# Apparent enthalpy of volatilisation of an oligomeric halide

A condensed halide MX evaporates as oligomers (MX)$_j$. The slope of the logarithm of its metal pressure against $1/T$ is an average over the enthalpies of forming these oligomers. This page derives the average, solves a model with two species in closed form, and compares the two results. The model vapour consists of (CuBr)$_3$ and (CuBr)$_4$ over condensed CuBr.

## Premises and conventions

- Pure condensed MX is present, in one phase throughout the temperature range, and the vapour is in equilibrium with it.
- The vapour is an ideal gas mixture. The chemical potential of the condensed phase is taken at the standard pressure $p^\circ$ = 10⁵ Pa.
- $\Delta H_j$ and $\Delta S_j$ are the standard enthalpy and entropy of the reaction

$$j\,\mathrm{MX(cond)} \rightleftharpoons (\mathrm{MX})_j(\mathrm{g}),$$

both counted **per mole of oligomer formed**.

- The metal pressure is $P=\sum_j j\,p_j$, where $p_j$ is the partial pressure of (MX)$_j$. Each oligomer carries $j$ metal atoms, so $P/(RT)$ is the amount of metal per volume of vapour.
- The apparent enthalpy is defined by the slope:

$$H_{\mathrm{app}}=-R\,\frac{d\ln P}{d(1/T)} .$$

The reaction contains no free halogen. Under these premises the pressures $p_j$ therefore depend on temperature and not on the pressure of free halogen.

## The general statement

Equilibrium with a condensed phase of unit activity gives

$$p_j=p^\circ\exp\!\left(-\frac{\Delta G_j}{RT}\right),\qquad \Delta G_j=\Delta H_j-T\Delta S_j .$$

The Gibbs–Helmholtz relation, $d(\Delta G_j/T)/d(1/T)=\Delta H_j$ at fixed $p^\circ$, turns this into

$$\frac{d\ln p_j}{d(1/T)}=-\frac{\Delta H_j}{R}.$$

Differentiate the sum $P=\sum_j j\,p_j$ term by term and divide by $P$:

$$\frac{d\ln P}{d(1/T)}=\frac{1}{P}\sum_j j\,p_j\left(-\frac{\Delta H_j}{R}\right).$$

With the metal fractions $w_j=j\,p_j/P$, which add up to 1, the result is

$$\boxed{\;\frac{d\ln P}{d(1/T)}=-\frac1R\sum_j w_j\,\Delta H_j,\qquad H_{\mathrm{app}}=\sum_j w_j\,\Delta H_j\;}$$

The weight $w_j$ is the share of the metal that travels in species $j$. The enthalpy it multiplies belongs to a whole oligomer. The derivation places no condition on the heat capacities: if $\Delta H_j$ varies with temperature, its value at the temperature of the tangent enters.

## The smallest model

One species gives a single enthalpy and no averaging, so two species are the smallest case that shows the effect. Take $j=3$ and $j=4$ with $\Delta H_j$ and $\Delta S_j$ independent of temperature. The four parameters are assumed:

| Species | assumed $\Delta H_j$ (kJ/mol) | assumed $\Delta S_j$ (J/(mol K)) |
|---|---|---|
| trimer, $j=3$ | 150 | 150 |
| tetramer, $j=4$ | 180 | 190 |

All numbers below are results of this model and not data for copper bromide.

### Closed form

Write $\Delta=\Delta H_4-\Delta H_3$. The trimer and the tetramer carry equal amounts of metal when $3p_3=4p_4$. Taking logarithms gives

$$\frac{\Delta}{RT^*}=\frac{\Delta S_4-\Delta S_3}{R}+\ln\frac43,$$

and therefore

$$T^*=\frac{\Delta}{\Delta S_4-\Delta S_3+R\ln(4/3)} .$$

For the assumed parameters $T^*$ = 708 K. At any other temperature the ratio of the two metal contributions is

$$\frac{4p_4}{3p_3}=\exp\!\left[-\frac{\Delta}{R}\left(\frac1T-\frac1{T^*}\right)\right].$$

The metal pressure becomes a product of the trimer term and a correction:

$$P=3p_3\left\{1+\exp\!\left[-\frac{\Delta}{R}\left(\frac1T-\frac1{T^*}\right)\right]\right\}.$$

The metal fraction of the tetramer follows from the same ratio:

$$w_4=\frac{1}{1+\exp\!\left[\dfrac{\Delta}{R}\left(\dfrac1T-\dfrac1{T^*}\right)\right]},\qquad w_3=1-w_4 .$$

### Comparison with the general statement

Differentiate the logarithm of the product. The factor $3p_3$ contributes $-\Delta H_3/R$. The factor in braces contributes $-\Delta/R$ times the exponential divided by the brace, and that quotient is $w_4$. Hence

$$-R\,\frac{d\ln P}{d(1/T)}=\Delta H_3+w_4\,\Delta=w_3\,\Delta H_3+w_4\,\Delta H_4 .$$

This is the general sum with two terms. The apparent enthalpy moves from $\Delta H_3$ to $\Delta H_4$ as the metal moves from trimer to tetramer, and at $T^*$ it is their arithmetic mean.

$H_{\mathrm{app}}$ is plotted against temperature for fixed $\Delta H_3$ = 150 kJ/mol, $\Delta H_4$ = 180 kJ/mol, $\Delta S_3$ = 150 J/(mol K) and $\Delta S_4$ = 190 J/(mol K). The curve starts close to $\Delta H_3$, passes midway between the two enthalpies at $T^*$ = 708 K, and is still below $\Delta H_4$ at the hot end of the range.

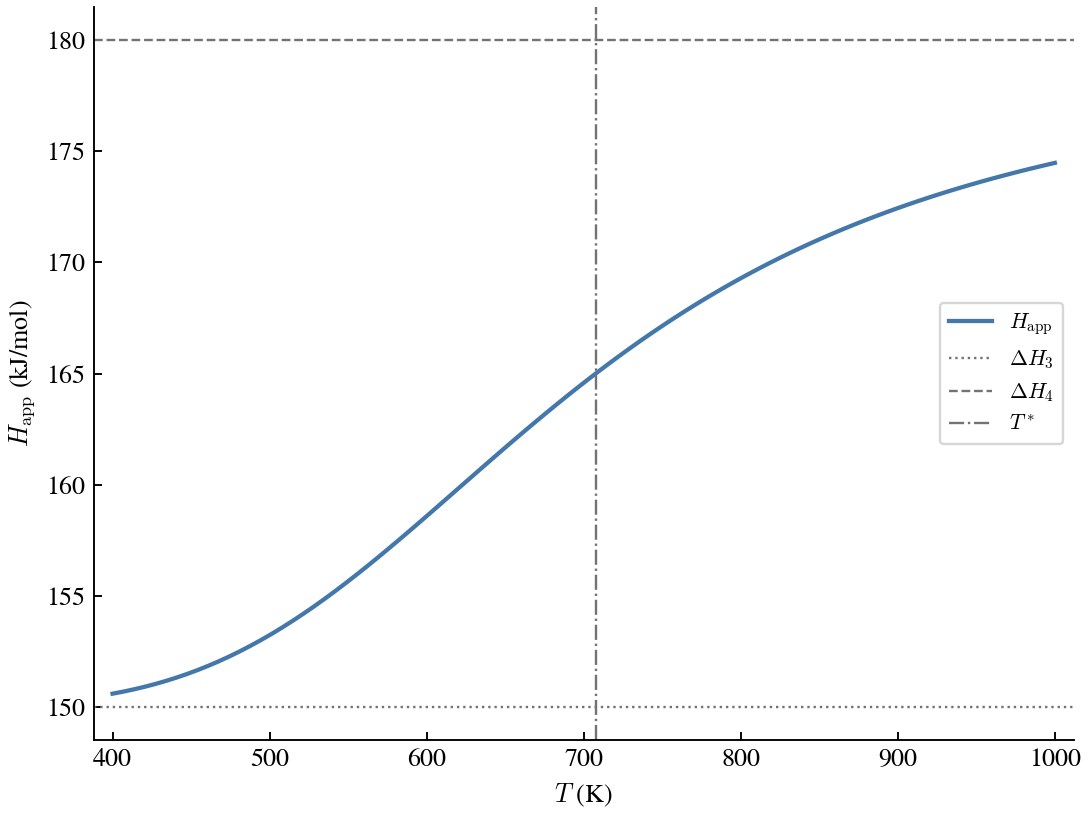

### Numbers

| $T$ (K) | $p_3$ (Pa) | $p_4$ (Pa) | $P$ (Pa) | $w_4$ | $H_{\mathrm{app}}$ (kJ/mol) |
|---|---|---|---|---|---|
| 650 | 6.04 | 2.88 | 29.7 | 0.389 | 161.7 |
| 700 | 43.9 | 31.1 | 256 | 0.486 | 164.6 |
| 750 | 245 | 245 | 1710 | 0.571 | 167.1 |

At 700 K the weighted sum reads

$$H_{\mathrm{app}}=w_3\,\Delta H_3+w_4\,\Delta H_4,$$

with $w_3$ = 0.514 and $w_4$ = 0.486. Differentiating $\ln P$ directly at this temperature gives 164.6 kJ/mol, in agreement with the table.

## Why the plot bends

The model has the form of a two-level system. With $\beta=1/(RT)$,

$$\frac{P}{p^\circ}=\sum_j g_j\,e^{-\beta\Delta H_j},\qquad g_j=j\,e^{\Delta S_j/R}.$$

This has the form of a partition function with level energies $\Delta H_j$ and degeneracies $g_j$. The first derivative of its logarithm gives the mean energy, here $H_{\mathrm{app}}$, and the second gives the variance:

$$R^2\,\frac{d^2\ln P}{d(1/T)^2}=\sum_j w_j\left(\Delta H_j-H_{\mathrm{app}}\right)^2=w_3w_4\,\Delta^2 .$$

The right-hand side is positive for $\Delta\neq0$. The plot of $\ln P$ against $1/T$ is therefore convex, although each $\ln p_j$ is a straight line. The curvature is greatest at $T^*$, where $w_3w_4=1/4$.

In terms of temperature,

$$\frac{dH_{\mathrm{app}}}{dT}=\frac{w_3w_4\,\Delta^2}{RT^2},$$

which is 55.2 J/(mol K) at 700 K. If the reactions have heat capacities $\Delta C_j=d\Delta H_j/dT$, differentiating the general sum gives

$$\frac{dH_{\mathrm{app}}}{dT}=\sum_j w_j\,\Delta C_j+\frac{1}{RT^2}\sum_j w_j\left(\Delta H_j-H_{\mathrm{app}}\right)^2 .$$

The second term comes from $dw_j/dT=w_j(\Delta H_j-H_{\mathrm{app}})/(RT^2)$. A bend in the plot can thus arise from a changing vapour composition even when every $\Delta C_j$ is zero.

## Slope from two temperatures

Two pressures $P_1$ at $T_1$ and $P_2$ at $T_2$ define a chord with

$$H_{12}=\frac{R\ln(P_2/P_1)}{1/T_1-1/T_2}.$$

Integrating the definition of $H_{\mathrm{app}}$ shows that $H_{12}$ is the average of $H_{\mathrm{app}}$ over the variable $1/T$ between the two end points. The closed form of $P$ gives

$$H_{12}=\Delta H_3+\frac{R}{1/T_1-1/T_2}\,\ln\frac{1+\exp\!\left[-\dfrac{\Delta}{R}\left(\dfrac1{T_2}-\dfrac1{T^*}\right)\right]}{1+\exp\!\left[-\dfrac{\Delta}{R}\left(\dfrac1{T_1}-\dfrac1{T^*}\right)\right]} .$$

Between 650 K and 750 K this is 164.4 kJ/mol, which lies between the two tangent values in the table.

## Extrapolating a tangent

Suppose the tangent at $T$ is extended to another temperature $T'$. The ratio of the model pressure to the extrapolated pressure is

$$\frac{P(T')}{P_{\mathrm{tan}}(T')}=\sum_j w_j(T)\exp\!\left[-\frac{\Delta H_j-H_{\mathrm{app}}(T)}{R}\left(\frac1{T'}-\frac1T\right)\right].$$

The exponents have the weighted mean zero. Since the exponential function is convex, the ratio is at least 1. The tangent therefore underestimates the metal pressure on both sides of the point of contact.

Extending the tangent from 700 K down to 500 K gives 0.00313 Pa, while the model has 0.00491 Pa, larger by a factor of 1.57. A lower temperature limit for etching that is set by a required metal pressure shifts accordingly: the model reaches a given pressure at a lower temperature than the extended tangent predicts.

## Which enthalpy belongs to which measurement

The weights follow from the quantity whose logarithm is plotted. Three other quantities can be treated in the same way.

**Total pressure.** For $p_{\mathrm{tot}}=\sum_j p_j$ the weights are the mole fractions $x_j=p_j/p_{\mathrm{tot}}$. Because $w_j=j\,x_j/\sum_i i\,x_i$, the metal pressure gives more weight to the larger oligomer. In the two-species model

$$H_{\mathrm{app}}-\sum_j x_j\Delta H_j=\frac{x_3x_4\,\Delta}{3x_3+4x_4}.$$

**Metal carried by a saturated gas stream.** The amount of metal per volume is $c=P/(RT)$. The factor $1/T$ adds $T$ to the derivative of $\ln c$ with respect to $1/T$, so the slope yields $H_{\mathrm{app}}-RT$.

**Free evaporation into vacuum.** Assume that every species leaves at its equilibrium impingement rate and that nothing returns. With $m$ the mass of one MX unit, the Hertz–Knudsen formula gives the flux of metal atoms

$$J=\sum_j \frac{j\,p_j}{\sqrt{2\pi\,j\,m\,k_{\mathrm B}T}} .$$

The heavier oligomer is slower by $\sqrt j$, so the weights become $v_j=\sqrt j\,p_j/\sum_i\sqrt i\,p_i$. The factor $T^{-1/2}$ subtracts $RT/2$:

$$-R\,\frac{d\ln J}{d(1/T)}=\sum_j v_j\,\Delta H_j-\frac{RT}{2}.$$

For the model at 700 K the four slopes are:

| Plotted against $1/T$ | Expression for the slope enthalpy | Value (kJ/mol) |
|---|---|---|
| $\ln P$ | $\sum_j w_j\Delta H_j$ | 164.6 |
| $\ln p_{\mathrm{tot}}$ | $\sum_j x_j\Delta H_j$ | 162.4 |
| $\ln c$ | $\sum_j w_j\Delta H_j-RT$ | 158.8 |
| $\ln J$ | $\sum_j v_j\Delta H_j-RT/2$ | 160.6 |

## The slope is not the heat per mole of metal

One mole of metal leaves as $p_j/P=w_j/j$ moles of each oligomer. The enthalpy absorbed per mole of metal is therefore

$$q=\sum_j \frac{w_j}{j}\,\Delta H_j .$$

At 700 K the model gives $q$ = 47.6 kJ/mol, against $H_{\mathrm{app}}$ = 164.6 kJ/mol. Their ratio is 3.46. For positive $\Delta H_j$ this ratio lies between the smallest and the largest $j$ present, because each term of $H_{\mathrm{app}}$ is $j$ times the matching term of $q$.

The two quantities can even change in opposite directions. In the model $\Delta H_4>\Delta H_3$ but $\Delta H_4/4<\Delta H_3/3$. Heating raises $w_4$, so $H_{\mathrm{app}}$ increases while $q$ falls, from 48.1 kJ/mol at 650 K to 47.1 kJ/mol at 750 K.

If enthalpies are tabulated per mole of MX, $h_j=\Delta H_j/j$, they must be multiplied by $j$ before they enter the boxed formula: $H_{\mathrm{app}}=\sum_j w_j\,j\,h_j$.

## Exercise: composition from a slope

**Question.** The tangent to $\ln P$ against $1/T$ yields 160 kJ/mol. With the model enthalpies, what are the metal fraction of the tetramer, the ratio $p_4/p_3$, and the temperature of the tangent?

**Solution.** Solve the two-term average for the fraction:

$$w_4=\frac{H_{\mathrm{app}}-\Delta H_3}{\Delta H_4-\Delta H_3}.$$

This gives $w_4$ = 0.333. The ratio of partial pressures needs the numbers of metal atoms:

$$\frac{p_4}{p_3}=\frac34\,\frac{w_4}{1-w_4},$$

which is 0.375. Neither step uses the entropies. The temperature does, through $T^*$. Inverting the closed form for $w_4$ gives

$$\frac1T=\frac1{T^*}+\frac{R}{\Delta}\ln\frac{1-w_4}{w_4},$$

and hence $T$ = 623 K.

## Summary

- The slope of $\ln P$ against $1/T$ gives $\sum_j w_j\Delta H_j$, with metal fractions as weights and enthalpies per mole of oligomer.
- For two species with constant enthalpies, $H_{\mathrm{app}}=\Delta H_3+w_4\Delta$, and $w_4$ is a logistic function of $1/T$ centred at $1/T^*$.
- For constant enthalpies, their variance sets the curvature of the plot. Tangents then underestimate $P$ when the enthalpies differ.
- The heat absorbed per mole of metal is $\sum_j w_j\Delta H_j/j$.